Dear Ines,

Widening the transistors of a sense amplifier lowers its offset, but it also lowers the signal that the amplifier has to read. The ratio of signal to offset is greatest at the width where the pair loads the bitline with as much capacitance as the wiring and the cell together. The eight problems below derive this width and the height of the maximum, and the last one applies both to a high-k gate pair.

The conventions are these. The amplifier is a cross-coupled pair of two equal transistors, each of width $W$ and gate length $L$. A bitline is connected to the gate of one transistor and to the drain of the other, and together these add a capacitance $cW$ to it. The coefficient $c$ depends on neither voltage nor width. The signal $v$ is the voltage difference between the bitline and its reference bitline just before the pair is switched on. The offset $\delta$ is the threshold difference of the two transistors, and the pair decides by the sign of $v+\delta$. Over many pairs $\delta$ has mean zero and standard deviation $\sigma$.

\subsection*{Problem 1: the signal}

A cell capacitor $C_s$ holds the voltage $V_s$. The bitline has wiring capacitance $C_b$ and floats at the precharge voltage $V_p$. The access transistor then joins the cell to the bitline. Meanwhile all other nodes keep their potentials, the reference bitline stays at $V_p$, and no charge leaks away or is injected. Find the signal, and separate what depends on $W$ from what does not.

\textbf{Solution.} The joined nodes end at a common voltage $V_f$, and their total charge is conserved. Terms from the fixed potentials of other nodes are the same before and after, so they cancel. What remains is
\begin{equation}
C_sV_s+(C_b+cW)V_p=(C_s+C_b+cW)V_f .
\label{eq:charge}
\end{equation}
Subtracting $(C_s+C_b+cW)V_p$ from both sides and dividing by the total capacitance gives
\begin{equation}
v=V_f-V_p=\frac{q}{C_0+cW},\qquad q=C_s(V_s-V_p),\qquad C_0=C_s+C_b .
\label{eq:signal}
\end{equation}
Neither $q$ nor $C_0$ contains the width. The transistors therefore enter the signal through the term $cW$ alone.

The signal charge $q$ is the charge that the cell holds in excess of a cell at the precharge voltage. It differs from the charge that flows onto the bitline, which is $(C_b+cW)v$ and hence smaller than $q$, because the cell keeps the part $C_sv$. I take $V_s>V_p$, so that $q$ and $v$ are positive. For the opposite stored state both change sign, and the results below hold for their magnitudes.

\subsection*{Problem 2: the offset}

Divide each gate into $N=WL/a$ patches of area $a$. The local threshold of each patch deviates from its mean by an independent Gaussian amount of standard deviation $s$, and the threshold of a transistor is the average over its patches. Find $\sigma$.

\textbf{Solution.} The average of $N$ independent deviations has variance $N\,(s/N)^2=s^2/N$. The offset is the difference of two such averages, one for each transistor. Independent variances add in a difference as they do in a sum, so
\begin{equation}
\sigma^2=\frac{2}{N}\,s^2=\frac{2a}{WL}\,s^2,\qquad
\sigma=\frac{A}{\sqrt{WL}},\qquad A=s\sqrt{2a}.
\label{eq:offset}
\end{equation}
The matching coefficient $A$ is a voltage times a length. It belongs to the pair: a coefficient $A_1$, defined by the spread $A_1/\sqrt{WL}$ of a single transistor's threshold, must be multiplied by $\sqrt2$ before it is used here. Since a sum of independent Gaussian variables is Gaussian, $\delta$ is Gaussian too, which Problem 7 will need.

\subsection*{Problem 3: the best width}

Hold $q$, $C_0$, $c$, $A$ and $L$ fixed. Find the width at which $S=v/\sigma$ is greatest, and the value of $S$ there.

\textbf{Solution.} Dividing (\ref{eq:signal}) by (\ref{eq:offset}) gives
\begin{equation}
S(W)=\frac{q\sqrt{WL}}{A\,(C_0+cW)} .
\label{eq:ratio}
\end{equation}
The competition shows most clearly in relative changes, that is, in the logarithmic slope
\begin{equation}
\frac{W}{S}\frac{dS}{dW}=\frac12-\frac{cW}{C_0+cW}.
\label{eq:slope}
\end{equation}
The first term is the gain from averaging: a small relative increase in width lowers the offset by half that relative amount. The second term is the loss of signal, and it equals the share of the total capacitance that the transistors contribute. Widening pays as long as this share is below one half. The share grows steadily with $W$, from zero towards one, so the slope changes sign once, from positive to negative. The maximum over all widths therefore lies where the share is exactly one half:
\begin{equation}
cW^{*}=C_0,\qquad W^{*}=\frac{C_0}{c}.
\label{eq:width}
\end{equation}
At this width the total capacitance is $2C_0$, so the signal is half of what a pair without capacitance would receive. Signal and offset are
\begin{equation}
v^{*}=\frac{q}{2C_0},\qquad \sigma^{*}=A\sqrt{\frac{c}{C_0L}},
\label{eq:parts}
\end{equation}
and their quotient is
\begin{equation}
S_{\max}=\frac{q\sqrt L}{2\sqrt{cC_0}\,A} .
\label{eq:max}
\end{equation}

The same bound follows without calculus. Write the total capacitance as
\begin{equation}
C_0+cW=2\sqrt{C_0cW}+\left(\sqrt{C_0}-\sqrt{cW}\right)^2 .
\label{eq:square}
\end{equation}
The square is never negative, so the denominator of (\ref{eq:ratio}) is at least $2\sqrt{C_0cW}\,A$. The factor $\sqrt W$ then cancels, which leaves $S\le S_{\max}$ with equality at $cW=C_0$.

Notice what is missing from (\ref{eq:width}). The matching coefficient and the signal charge multiply $S$ at every width by the same factor, so they set the height of the maximum and leave its position alone.

\subsection*{Problem 4: the price of a narrower pair}

Area may force you below $W^{*}$. Express the loss through the relative width $x=W/W^{*}$, and find the widths at which a fraction $r<1$ of $S_{\max}$ is kept.

\textbf{Solution.} Substitute $W=xC_0/c$ in (\ref{eq:ratio}) and divide by (\ref{eq:max}):
\begin{equation}
\frac{S}{S_{\max}}=\frac{2\sqrt x}{1+x}.
\label{eq:detune}
\end{equation}
All parameters of the cell and the transistors have dropped out. The right-hand side is unchanged when $x$ is replaced by $1/x$, so a pair that is too narrow by some factor loses as much as one that is too wide by the same factor.

Setting the ratio equal to $r$ gives a quadratic equation for $\sqrt x$, namely $r(\sqrt x)^2-2\sqrt x+r=0$. Its solutions are
\begin{equation}
\sqrt{x_\pm}=\frac{1\pm\sqrt{1-r^2}}{r},\qquad x_+x_-=1 .
\label{eq:roots}
\end{equation}
For $r=$ 0.9 the narrow solution is $x_-=$ 0.393. Less than half of the optimal width thus secures this fraction of the maximum. The reason is that $S$ has zero slope at $W^{*}$, so the loss begins at second order in the departure from it.

\subsection*{Problem 5: a shorter bitline}

A pair has been built with $cW=C_0$. You then shorten the wiring until the fixed capacitance is $C_0/2$, with the same cell and the same signal charge. This requires $C_s<C_0/2$. By what factor does $S$ rise if the pair is kept, and by what factor if it is redesigned?

\textbf{Solution.} If the pair is kept, the offset is unchanged and the total capacitance falls from $2C_0$ to $C_0/2+C_0=3C_0/2$. The ratio therefore rises by
\begin{equation}
\frac{S_{\rm kept}}{S_{\max}}=\frac{2C_0}{3C_0/2}=\frac43 .
\label{eq:kept}
\end{equation}
If it is redesigned, (\ref{eq:max}) applies with the new fixed capacitance, and the factor is $\sqrt2$. The new optimal width is half the old one, so the redesign also frees half of the gate area.

The two answers agree with Problem 4. After the cut, the old pair is twice as wide as its new optimum. At this width equation (\ref{eq:detune}) gives the fraction $2\sqrt2/3$ of the new maximum, and $\sqrt2\,(2\sqrt2/3)=4/3$.

\subsection*{Problem 6: the gate length}

Equation (\ref{eq:max}) seems to promise a gain proportional to $\sqrt L$. But a longer gate also has more capacitance. Let
\begin{equation}
c=c_aL+c_e,
\label{eq:load}
\end{equation}
where $c_a$ is the gate capacitance per area and $c_e$ collects the contributions per width that do not depend on $L$, from the gate edges and the drain. Keep $A$ fixed and choose the best width anew for each length. What does a longer gate gain?

\textbf{Solution.} Inserting (\ref{eq:load}) in (\ref{eq:max}) gives
\begin{equation}
S_{\max}(L)=\frac{q}{2\sqrt{C_0}\,A}\sqrt{\frac{L}{c_aL+c_e}},
\label{eq:length}
\end{equation}
with the logarithmic slope
\begin{equation}
\frac{L}{S_{\max}}\frac{dS_{\max}}{dL}=\frac{c_e}{2(c_aL+c_e)} .
\label{eq:lslope}
\end{equation}
The slope is positive, so lengthening helps, but it shrinks as the gate area takes over the load. For long gates the ratio approaches the ceiling
\begin{equation}
S_\infty=\frac{q}{2\sqrt{c_aC_0}\,A} .
\label{eq:ceiling}
\end{equation}
The capacitance $c_e$ is a load that brings no averaging area with it. A longer gate spreads this load over more area, and that is the whole gain. With $c_e=0$ the length would drop out of (\ref{eq:length}) altogether, because offset and load would then both depend on the gate area $WL$ alone.

\subsection*{Problem 7: errors and the smallest readable charge}

Find the probability $P$ that the pair decides wrongly. Then find the smallest signal charge that reaches a required ratio $S_r$, when the width may be chosen freely.

\textbf{Solution.} With $v>0$ the decision is wrong when $\delta<-v$. In units of $\sigma$ this is the tail of a standard Gaussian beyond $S$:
\begin{equation}
P=\int_S^\infty\frac{e^{-t^2/2}}{\sqrt{2\pi}}\,dt=\frac12\,{\rm erfc}\!\left(\frac{S}{\sqrt2}\right).
\label{eq:error}
\end{equation}
This falls steadily as $S$ grows, so the width that maximises $S$ also minimises the error probability.

At any width $S$ is proportional to $q$. The charge needed for a given $S_r$ is therefore smallest where $S/q$ is greatest, which is again at $W^{*}$. Solving (\ref{eq:max}) for the charge gives
\begin{equation}
q_{\min}=2S_rA\sqrt{\frac{cC_0}{L}},\qquad u_{\min}=\frac{q_{\min}}{C_s}.
\label{eq:qmin}
\end{equation}
Here $u_{\min}$ is the smallest excess $V_s-V_p$ of the cell voltage over the precharge voltage that can still be read with the required ratio. At a width that keeps the fraction $r$ of the maximum, the required excess is $u_{\min}/r$.

\subsection*{Problem 8: the high-k gate pair}

A high-k gate pair has the matching coefficient $A=$ 1.5~mV~$\mu$m, read as the coefficient of the pair in the sense of (\ref{eq:offset}). The other parameters are assumed values of a model system:

\begin{center}
\begin{tabular}{lll}
Assumed parameter & Symbol & Value\\
\hline
gate length & $L$ & 0.1~$\mu$m\\
gate capacitance per area & $c_a$ & 30~fF/$\mu{\rm m}^2$\\
edge and drain capacitance per width & $c_e$ & 1~fF/$\mu$m\\
cell capacitance & $C_s$ & 6~fF\\
wiring capacitance & $C_b$ & 14~fF\\
excess voltage of a fresh cell & $V_s-V_p$ & 0.5~V
\end{tabular}
\end{center}

Find the best width and the ratio it yields. How far may the cell voltage decay if $S_r=$ 6 is required, and what does a narrower pair with $r=$ 0.9 cost?

\textbf{Solution.} The load per width is $c=c_aL+c_e=$ 4~fF/$\mu$m, and the fixed capacitance is $C_0=C_s+C_b=$ 20~fF. Equation (\ref{eq:width}) then gives the best width
\begin{equation}
W^{*}=\frac{C_0}{c_aL+c_e},
\label{eq:setting}
\end{equation}
which is 5~$\mu$m for each transistor.

A fresh cell supplies the signal charge $q=$ 3~fC. By (\ref{eq:parts}) the signal is 75~mV and the standard deviation of the offset is 2.12~mV. Their quotient is $S_{\max}=$ 35.4, in agreement with (\ref{eq:max}). The ceiling (\ref{eq:ceiling}) for long gates is 40.8, so this gate length already reaches 86.6\% of it.

The required ratio corresponds to an error probability of 9.87 × 10⁻¹⁰ by (\ref{eq:error}). From (\ref{eq:qmin}) the smallest readable charge is 0.509~fC, which means an excess cell voltage of $u_{\min}=$ 84.9~mV. The cell may thus lose 83.0\% of its initial excess voltage before the model pair misses the requirement.

Now take the narrower pair. By (\ref{eq:roots}) its width is $x_-W^{*}=$ 1.96~$\mu$m. The smallest readable excess rises to $u_{\min}/r=$ 94.3~mV, an increase of 9.43~mV. In return, the gate area of the pair shrinks by 60.7\%.

For your choice of gate stack this leaves a simple division of labour. A stack with half the matching coefficient, at the same $c$ and $L$, would halve $u_{\min}$ and leave $W^{*}$ where it is. A stack with a different gate capacitance would move $W^{*}$ through (\ref{eq:setting}). To place the optimum you therefore need the capacitances, and to know what it is worth you need $A$ and the signal charge as well.

The peak doubles in height but stays at the same width when $A$ is halved, whereas doubling $c_a$ moves it to a narrower pair and lowers it. The curves show $S(W)$ from (\ref{eq:ratio}) for the pair of Problem 8 and for these two changes made one at a time, with $L=$ 0.1~$\mu$m, $c_e=$ 1~fF/$\mu$m, $C_0=$ 20~fF and $q=$ 3~fC held fixed.

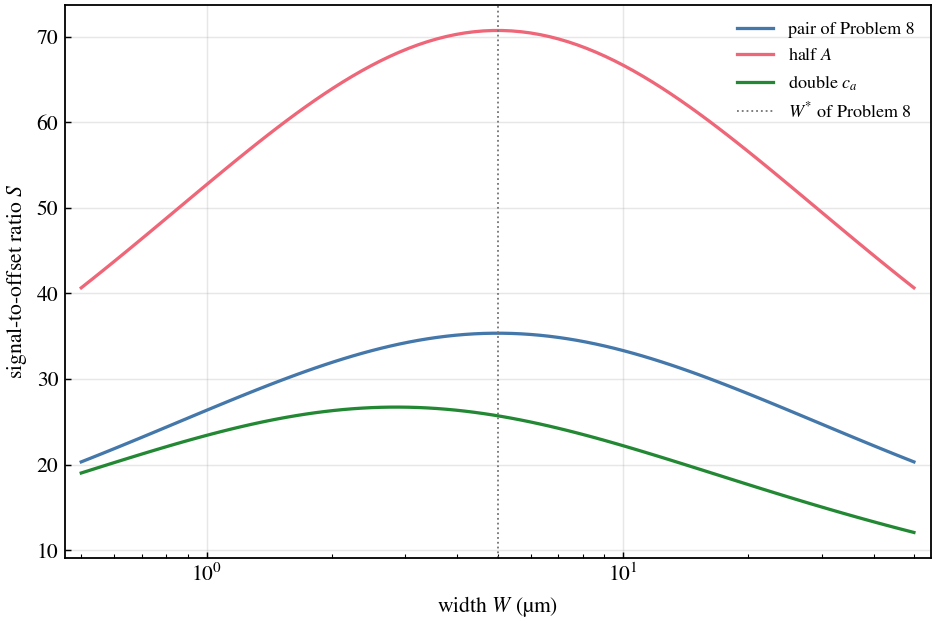

Yours,\\
Tomas